A microscopist measures dislocation density by etching a germanium film and counting pits. A device engineer measures the dark current of many nominally identical diodes made in such a film and notes how much it varies. The two results are linked because dislocations are discrete: if they fall at random, a diode that holds $N$ of them on average has a count that scatters by $1/\sqrt{N}$. The spread between diodes therefore carries information about the pit count.

The link has a complication. The mean dark current density is $J_0 + KD$, where $D$ is the dislocation density, $K$ the current of one dislocation and $J_0$ a background that is the same in every diode. The background dilutes the scatter. The black curves join all combinations of density and diode area that give the same standard deviation, as a percentage of the mean total current. They are calculated for a model germanium-on-silicon diode with round parameters at 1 V reverse bias, not for a fitted device.

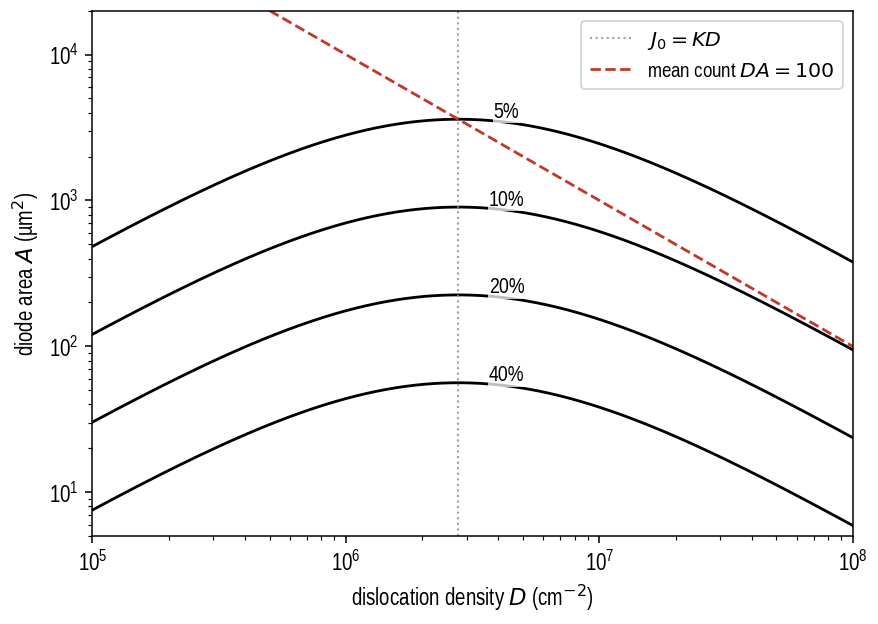

Suppose that diodes of 300 µm² show a scatter of 10%. Follow that area across the figure: it meets the 10% curve twice, one decade to the left of the dotted line and one decade to the right. Read off the two densities and multiply each by the area, $3\times10^{-6}$ cm². The left crossing means slightly less than one dislocation per diode, the right one about eighty.

Both give the same electrical scatter, for different reasons. On the left, the dislocation current varies by about 110% of its own mean, but it supplies only one eleventh of the total. On the right, it varies by only about 11%, but it supplies ten elevenths.

The mean current settles which case applies. On the dotted line $KD$ equals $J_0$, so the left crossing has a mean current density of $1.1\,J_0$ and the right one $11\,J_0$. With $J_0$ known, the mean and the scatter together give both the number of dislocations and the current of each, and a pit count becomes an independent check. The mean alone could not distinguish many weak dislocations from a few strong ones.

The check also tests the assumptions. The curves hold for identical dislocations placed independently. If the electrical scatter exceeds what the pit count predicts, the dislocations may be clustered or unequal, or processing may have added a spread of its own; the excess by itself doesn't say which.

For design, the useful feature is the summit of each curve. A diode with an area above the summit stays below that scatter at any dislocation density. For a given scatter, the summit's height depends only on $K/J_0$. Once a process has a known, stable ratio, the area can be chosen before the pits in a new film are counted. For a 5% tolerance, the required area is where the red dashed line meets the top black curve. Such a diode holds 100 dislocations at the worst density, and half of its current comes from them.